VIBRATION IN, BIAS OUT: HOW A RESONANT ACCELEROMETER RECTIFIES RANDOM MOTION

A proof mass m hangs on springs inside a frame. Its displacement relative to the frame is x, and the springs and damper exert on it the force −(k x + k₂x²) − c dx/dt. The problems below find the constant reading that zero-mean vibration produces through the term k₂x².

Conventions used throughout:

• The input acceleration a(t) is positive when it pushes the mass toward +x. It equals minus the acceleration of the frame along +x.
• ω₀² = k/m, Q = mω₀/c, β = k₂/m and f₀ = ω₀/2π.
• Angle brackets ⟨ ⟩ denote a long-time average.
• Sa is the one-sided spectral density of a per hertz: a band of width df at positive frequency f contributes Sa df to ⟨a²⟩.
• The nonlinearity is weak, and every bias is calculated to first order in k₂.

At each line marked PREDICT, cover the text below it and commit to an answer before reading on.

PROBLEM 1. What does "input-referred" mean?

Write the equation of motion. Then find the factor that converts a mean displacement into an equivalent constant acceleration.

Solution. In the accelerating frame the mass feels the inertial force m a. Dividing Newton's law by m gives

  x″ + (ω₀/Q) x′ + ω₀² x + βx² = a(t).

For constant a and k₂ = 0 the mass settles where ω₀²x = a. The linear scale factor is therefore 1/ω₀² in displacement per unit acceleration, and the reading is defined as

  r = ω₀² x.

The input-referred bias is the mean reading when the true input has zero mean:

  b = ω₀² ⟨x⟩ with ⟨a⟩ = 0.

This b carries the sign of the force convention. A sensor that reports frame acceleration along +x reports −b, because a is minus the frame acceleration.

PROBLEM 2. Which way does the mass drift?

Let a(t) be a stationary vibration of zero mean. Express b through the mean square displacement of the linear sensor.

PREDICT: if k₂ is positive, does the mass drift toward +x or toward −x?

Solution. Compare the spring forces at two mirror points, +X and −X. They are −kX − k₂X² and +kX − k₂X². Their average is −k₂X², so for positive k₂ a symmetric swing produces a mean force toward −x. The drift goes to that side.

To make this quantitative, write x = x₁ + x₂, where x₁ is the response without k₂ and x₂ is proportional to k₂. Collecting equal powers of k₂ gives

  x₁″ + (ω₀/Q) x₁′ + ω₀² x₁ = a,
  x₂″ + (ω₀/Q) x₂′ + ω₀² x₂ = −βx₁².

The second line is a linear oscillator driven by the squared motion of the first. Now average both lines. In the steady state x₁, x₂ and their velocities are stationary, so the averages of all time derivatives vanish. The first line leaves ⟨x₁⟩ = 0, and the second leaves

  ω₀² ⟨x₂⟩ = −β ⟨x₁²⟩.

The left side is the input-referred bias:

  b = −(k₂/m) ⟨x₁²⟩.

The damping has dropped out of this relation. It can enter b only through ⟨x₁²⟩.

PROBLEM 3. Rectify a single tone

Take a(t) = A cos ωt. Find b, and compare a tone at ω₀ with a tone of the same amplitude far below ω₀.

PREDICT: the resonance multiplies the displacement amplitude by Q. By what factor does it multiply the bias?

Solution. The linear response has amplitude A|H(ω)|, where

  |H(ω)|² = 1 / [(ω₀² − ω²)² + (ω₀ω/Q)²].

A sinusoid has a mean square of half its squared amplitude, so

  ⟨x₁²⟩ = A²|H(ω)|²/2 and b = −βA²|H(ω)|²/2.

The two cases are

  ω → 0: b = −βA²/(2ω₀⁴),
  ω = ω₀: b = −βA²Q²/(2ω₀⁴).

The factor is Q², because the bias depends on the square of the displacement.

The squared motion x₁² also contains a part at 2ω. It makes x₂ oscillate at 2ω, and this oscillation has zero mean. The constant part of x₂ is therefore the whole first-order bias.

PROBLEM 4. Replace the tone by noise

Now let a(t) be white noise with density Sa. Write ⟨x₁²⟩ as an integral.

PREDICT: for large Q, will the bias grow as Q², as it did for the tone at resonance, or more slowly?

Solution. Represent the noise as a sum of tones at different frequencies with independent random phases. The tone standing for the band df has mean square A²/2 = Sa df. By Problem 3 it contributes Sa|H|² df to the mean square displacement. Products of tones at different frequencies average to zero, so the contributions add:

  ⟨x₁²⟩ = Sa ∫₀^∞ |H(2πf)|² df.

To predict the power of Q, look near the peak. Put ω = ω₀(1 + δ) with small δ. To leading order

  |H|² ≈ (1/ω₀⁴) / (4δ² + 1/Q²).

The peak height is Q²/ω₀⁴. The curve falls to half of that at δ = ±1/(2Q), so its relative width is 1/Q. Height times width scales as Q² · 1/Q = Q. White noise therefore gives a bias that grows as the first power of Q: a sharper resonance amplifies more, but it collects from a narrower band.

The squared response ω₀⁴|H|², relative to its static value, is plotted against ω/ω₀ near the resonance for three values of Q, each twice the one before. Each doubling of Q makes the peak four times as high but only about half as wide at half its height.

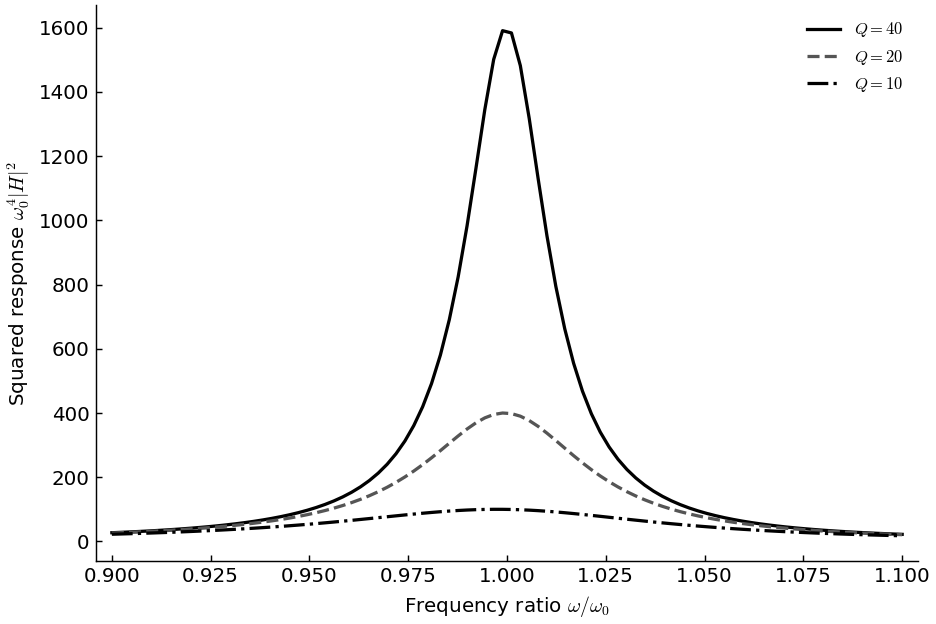

PROBLEM 5. Do the integral for any Q

Find the numerical factor that the scaling argument leaves open.

Solution. Let u = ω/ω₀, so that df = (ω₀/2π) du. Then

  ⟨x₁²⟩ = Sa J/(2πω₀³), J = ∫₀^∞ du / [(1 − u²)² + u²/Q²].

PREDICT: what happens to J under the substitution u → 1/u?

The limits exchange places, du becomes −du/u², and the denominator becomes [(1 − u²)² + u²/Q²]/u⁴. The result is

  J = ∫₀^∞ u² du / [(1 − u²)² + u²/Q²].

Both forms have the same value, so J is half their sum. Dividing numerator and denominator by u² gives

  J = ½ ∫₀^∞ (1 + 1/u²) du / [(u − 1/u)² + 1/Q²].

The numerator is now the differential of s = u − 1/u. As u runs from 0 to ∞, s runs from −∞ to ∞. Hence

  J = ½ ∫₋∞^∞ ds/(s² + 1/Q²) = πQ/2.

No step required Q to be large. Inserting J,

  ⟨x₁²⟩ = Sa Q/(4ω₀³).

Check the units: Sa has units (m/s²)²/Hz = m²/s³, and division by ω₀³ leaves m².

PROBLEM 6. Check the factor of 4 in the time domain

Spectral densities invite errors of a factor 2. Recover ⟨x₁²⟩ for Q > ½ without integrating over frequency.

PREDICT: a one-sided density Sa corresponds to what two-sided density?

Solution. The two-sided density is Sa/2, since the same power is spread over positive and negative frequencies. White noise then has the correlation

  ⟨a(t)a(t′)⟩ = (Sa/2) δ(t − t′).

The response of the linear sensor to a unit impulse of acceleration at t = 0 is

  h(t) = e^(−γt) sin(ω_d t)/ω_d, γ = ω₀/(2Q), ω_d² = ω₀² − γ².

The displacement is the superposition of the responses to all earlier impulses. Squaring it and using the delta correlation gives

  ⟨x₁²⟩ = (Sa/2) ∫₀^∞ h² dt.

With sin² = (1 − cos 2ω_d t)/2, the integral is

  ∫₀^∞ h² dt = [1/(2γ) − γ/(2ω₀²)]/(2ω_d²) = 1/(4γω₀²) = Q/(2ω₀³).

The middle step used ω₀² − γ² = ω_d². Multiplication by Sa/2 gives Sa Q/(4ω₀³), in agreement with Problem 5.

PROBLEM 7. Assemble the result and read it

Combine Problems 2 and 5. Then express the role of the resonance as a bandwidth and as an enhancement factor.

Solution. The bias is

  b = −(k₂/m) Sa Q/(4ω₀³).

Its magnitude is (|k₂|/m) Sa Q/(4ω₀³), and its sign is opposite to that of k₂ in the force convention. The premises are white input noise of zero mean, linear damping, a stationary state and first order in k₂.

First reading: an equivalent band. Ask what width B, filled at the peak response Q²/ω₀⁴, would give the same mean square displacement:

  Sa B Q²/ω₀⁴ = Sa Q/(4ω₀³), so B = ω₀/(4Q) = πf₀/(2Q).

Noise of density Sa thus rectifies like a tone at ω₀ whose mean square is Sa B.

Second reading: an enhancement. Suppose a designer ignores the resonance, uses the static response 1/ω₀² from zero to f₀, and stops there. The estimate is ⟨x²⟩ = Sa f₀/ω₀⁴. The full result is larger by the factor

  [Q/(4ω₀³)] / [f₀/ω₀⁴] = πQ/2.

PREDICT: a redesign doubles ω₀ while Q and Sa stay fixed. By what factor does the bias fall?

The answer depends on what happens to the spring. If k₂/m stays fixed, the bias falls by a factor of 8. If instead the relative nonlinearity κ = k₂/k stays fixed, then k₂/m = κω₀² grows with the square of the frequency. In terms of κ,

  b = −κ Sa Q/(4ω₀),

and the bias falls by a factor of 2.

PROBLEM 8. Apply it to a curved-beam SOI accelerometer

A model accelerometer, etched in the device layer of a silicon-on-insulator wafer, has curved suspension beams and f₀ = 800 Hz. Choose +x as the direction in which the beams stiffen. The model takes an assumed quality factor Q = 50 and an assumed relative nonlinearity κ = k₂/k = 10000 m⁻¹. The package shakes with a given white density Sa = 0.001 (m/s²)²/Hz and zero mean acceleration.

(a) Find the rms displacement and test whether the nonlinearity is weak.
(b) Find the bias and the mean displacement.
(c) Find how much of the mean square displacement comes from the band f₀(1 ± 1/Q).
(d) The bias magnitude must not exceed 5 mm/s². Find the largest permitted Q, with f₀, κ and Sa unchanged.

PREDICT: before calculating, give the sign of b and the direction of the drift.

Solution. The beams stiffen toward +x, so k₂ is positive. The drift is toward −x, and b is negative in the force convention.

(a) The angular frequency is ω₀ = 2πf₀ = 5030 s⁻¹. The rms displacement is

  x_rms = √[Sa Q/(4ω₀³)] = 314 nm.

At x = x_rms the ratio of the quadratic to the linear spring force is κx_rms = 0.31 %. This is below one percent, so the quadratic force is a small correction at the rms displacement.

(b) The coefficient in the general formula is k₂/m = κω₀² = 2.53 × 10¹¹ m⁻¹s⁻². The bias is

  b = −(k₂/m) Sa Q/(4ω₀³) = −24.9 mm/s².

The mean displacement is

  ⟨x⟩ = b/ω₀² = −0.984 nm.

A sensor that reports frame acceleration along +x shows the same magnitude with a positive sign.

Compare this with the estimate that ignores the resonance and stops at f₀. It gives −0.317 mm/s². The resonance enlarges the bias by πQ/2 = 78.5.

(c) The share is the integral of Problem 5 taken from u = 1 − 1/Q to u = 1 + 1/Q, divided by πQ/2. Numerical integration gives 70.5 %. More than half of the mean square displacement, and hence of the bias, comes from this band of total width 2f₀/Q = 32 Hz.

The equivalent band of Problem 7 is B = πf₀/(2Q) = 25.1 Hz. A tone at f₀ with amplitude √(2 Sa B) = 0.224 m/s² would produce the same bias as the noise.

(d) PREDICT: must Q fall in proportion to the bias or to its square root?

The bias is proportional to Q, so Q falls in direct proportion. Solving |b| = κ Sa Q/(4ω₀) for Q at the limit b_max gives

  Q_max = 4ω₀ b_max/(κ Sa) = 10.1.

In this model, added damping reduces the rectified bias while the static scale factor 1/ω₀² stays unchanged, because c does not enter it.